# Finding the spot radius from a phase change

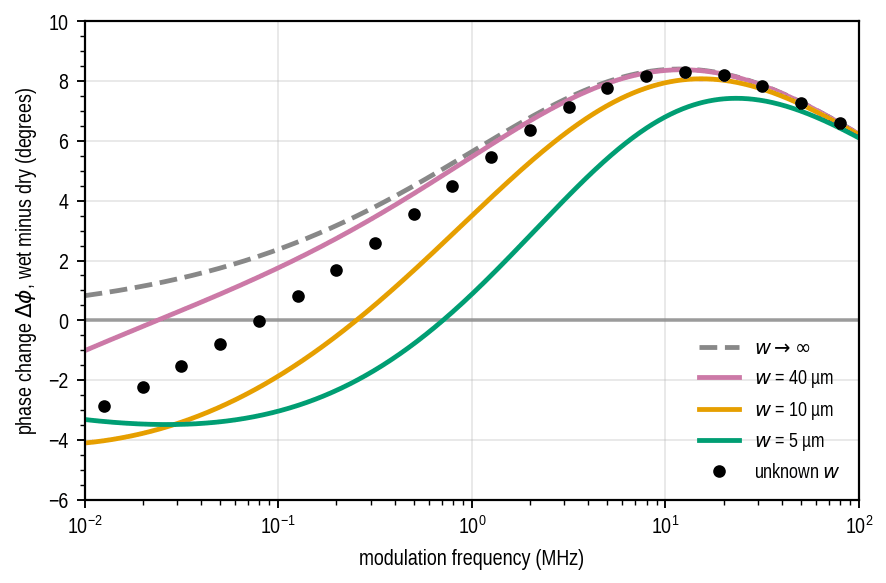

A 100 nm metal film on silica is heated by a modulated laser, and a second laser reads its temperature. Both spots are Gaussian with the same $1/e^2$ radius $w$. The plotted $\Delta\phi$ is the change in the film's temperature phase when water is placed on its bare face; a positive value means that water shortens the lag behind the heating. Curves and black points come from the same heat-flow model, with perfect thermal contact. Only $w$ differs.

**Which radius belongs to the black points?**

- **A.** 4 µm
- **B.** 20 µm
- **C.** 28 µm
- **D.** 60 µm

## Answer: B

Use the frequency $f_0$ at which $\Delta\phi$ changes sign. Water gives the heat a second way out, which shortens the lag. Sideways spreading also shortens it, but more strongly for the dry film, whose other losses are smaller. At $f_0$ the two effects balance, and a wider spot moves this balance to lower frequency.

The orange curve (10 µm) crosses zero near 0.25 MHz and the pink curve (40 µm) near 0.024 MHz. A power law between them has the exponent

$$\frac{\ln(0.25/0.024)}{\ln(40/10)}\approx1.7,$$

so that

$$w\approx10\ \text{µm}\left(\frac{0.25\ \text{MHz}}{f_0}\right)^{1/1.7}.$$

Insert the frequency at which the black points meet the zero line: the result is within about 1 µm of 20 µm. The power law is only an interpolation, but the options are far enough apart for it to decide.

## Why the others fail

**A, 4 µm.** The left edge alone can't exclude this value. There, going from 40 to 10 µm lowers the curve, but going on to 5 µm raises it again, so one height can belong to two radii. The zero crossing settles the matter: it moves steadily to the right as the spot shrinks, and for 4 µm it should lie beyond the teal curve's crossing. The black points cross far to the left of that.

**C, 28 µm.** This radius also lies between orange and pink, so the order of the curves doesn't rule it out. The interpolation does: it puts the crossing at $0.25/2.8^{1.7}\approx0.043$ MHz. Find that frequency on the axis; the black points there are still about a degree below zero.

**D, 60 µm.** Near the maximum, the points fit a wide spot well, but there the pink curve and the dashed limit of infinite width almost coincide, so the height says little about any large $w$. Follow them down to 0.1 MHz, where they separate. A 60 µm curve should run between pink and dashed; the black points lie below both.